An electron moves along a chain of identical sites. It hops between neighbours with amplitude $t$, and on whichever site it occupies it pushes a local oscillator out of its rest position. The oscillator has quantum $\omega$ (written as an energy), and the push has coupling energy $g$. This is the Holstein model of a polaron, here with parameters chosen for illustration and not fitted to a material.

A simple trial state spreads the electron evenly over the chain and lets it carry one displaced oscillator, the one on its own site. If the displacement is $\alpha$, the energy is

$$E(\alpha) = -2t\,e^{-\alpha^2} + \omega\alpha^2 - 2g\alpha .$$

The exponential arises because a hop leaves one oscillator displaced that should now be at rest, and finds one at rest that should be displaced. Each mismatch costs an overlap factor $e^{-\alpha^2/2}$.

The black curve below is $E(\alpha)$. The values of $t$, $\omega$ and $g$ have been left off.

**(a)** Using the black curve alone, find $\omega$ and estimate its uncertainty. Choose your readings so that $g$ never has to be determined.

**(b)** To the right of its minimum, the black curve has a stretch that is almost straight. Locate it by eye, then explain it, given that the oscillator term is a parabola with the same curvature everywhere.

**(c)** Keep $t$ fixed and imagine a softer oscillator. Below which $\omega$ can the trial energy have two minima for some choice of $g$? What would then happen to the best $\alpha$ as $g$ is slowly increased?

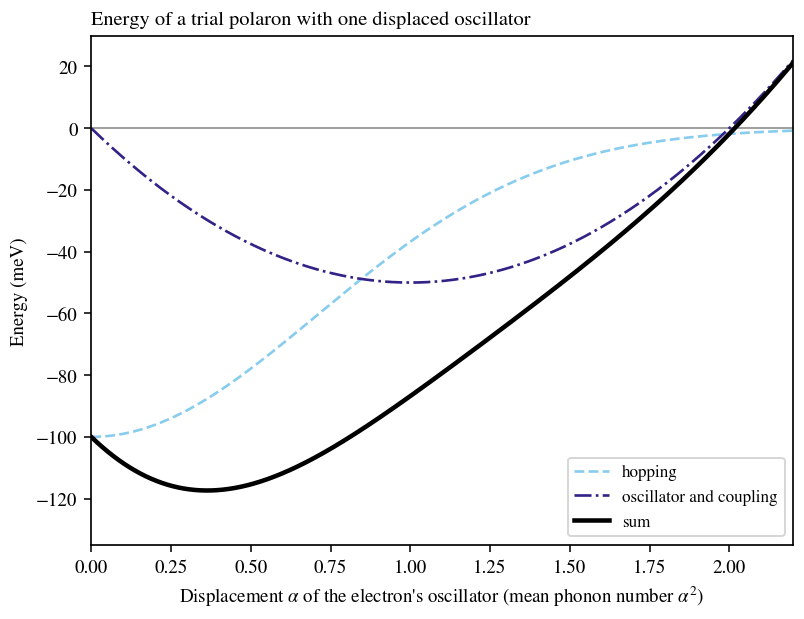

**Solution**

**(a)** The coupling enters only through $-2g\alpha$, a straight line. A second difference over equally spaced points removes any straight line, so read the black curve at $\alpha = 0$, 1 and 2:

$$E(0)\approx -100,\qquad E(1)\approx -87,\qquad E(2)\approx -2\ \text{meV}.$$

At $\alpha=0$ only hopping contributes, so $2t \approx 100$ meV. For the three points together, the formula gives

$$E(0)-2E(1)+E(2) = 2\omega - 2t\left(1-2e^{-1}+e^{-4}\right).$$

The left side is $-100+174-2 = 72$ meV. The bracket is $0.283$, so hopping has lowered the second difference by about 28 meV. Restoring it gives $2\omega \approx 100$ meV, or

$$\omega \approx 50\ \text{meV}.$$

If each reading may be off by 1 meV, the worst combination shifts $\omega$ by about 2 meV. The wide spacing is what makes the result this firm: the same reading errors on closely spaced points would swamp the curvature.

The dash-dotted curve offers an independent check. It is $\omega\alpha^2-2g\alpha$, with its minimum at $\alpha_0=g/\omega$ and a depth of $g^2/\omega$. Read both from the figure and divide the depth by $\alpha_0^2$. The result should be $\omega$ again, and the position tells you how $g$ compares with it.

**(b)** The straight stretch lies roughly between $\alpha=1$ and $1.5$. The curvature of the black curve is

$$E'' = 2\omega + 4t\,(1-2\alpha^2)\,e^{-\alpha^2}.$$

The second term belongs to hopping, and the dashed curve shows its sign. That curve bends upward at small $\alpha$, where hopping stiffens the well. Past $\alpha = 1/\sqrt2\approx0.71$ it bends downward as it levels off towards zero, and there it works against the oscillator.

The opposition is strongest where $(1-2\alpha^2)e^{-\alpha^2}$ is lowest, at $\alpha^2=3/2$, or $\alpha\approx1.22$. The hopping term is then

$$-8t\,e^{-3/2} \approx -89\ \text{meV},$$

against $2\omega\approx 100$ meV from the oscillator. Only about 11 meV of curvature survives, and the curve looks straight. The parabola has lost none of its stiffness; hopping cancels nearly nine tenths of it.

**(c)** Two minima need a stretch of downward curvature between them. With $t=50$ meV, this first appears when $2\omega$ falls below $8t\,e^{-3/2}$:

$$\omega < 4t\,e^{-3/2} \approx 45\ \text{meV}.$$

The drawn case is only about a tenth above this limit, which is why its straight stretch is so pronounced.

Changing $g$ tilts the whole curve without bending it. Once a downward-curved stretch exists, a range of tilts puts one minimum on each side of it: a lightly dressed electron at small $\alpha$ and a heavily dressed, slow one at large $\alpha$. As $g$ grows, the second becomes the deeper, and the best $\alpha$ jumps.

That jump belongs to the trial state. In the Holstein model itself, with $\omega>0$, the ground state changes smoothly with $g$, because it can mix both kinds of dressing and spread the distortion over neighbouring sites. This freedom already matters here: for the parameters of the figure, a converged calculation gives $-123.5$ meV. Compare that with the bottom of the black curve to see how much energy the single displaced oscillator misses.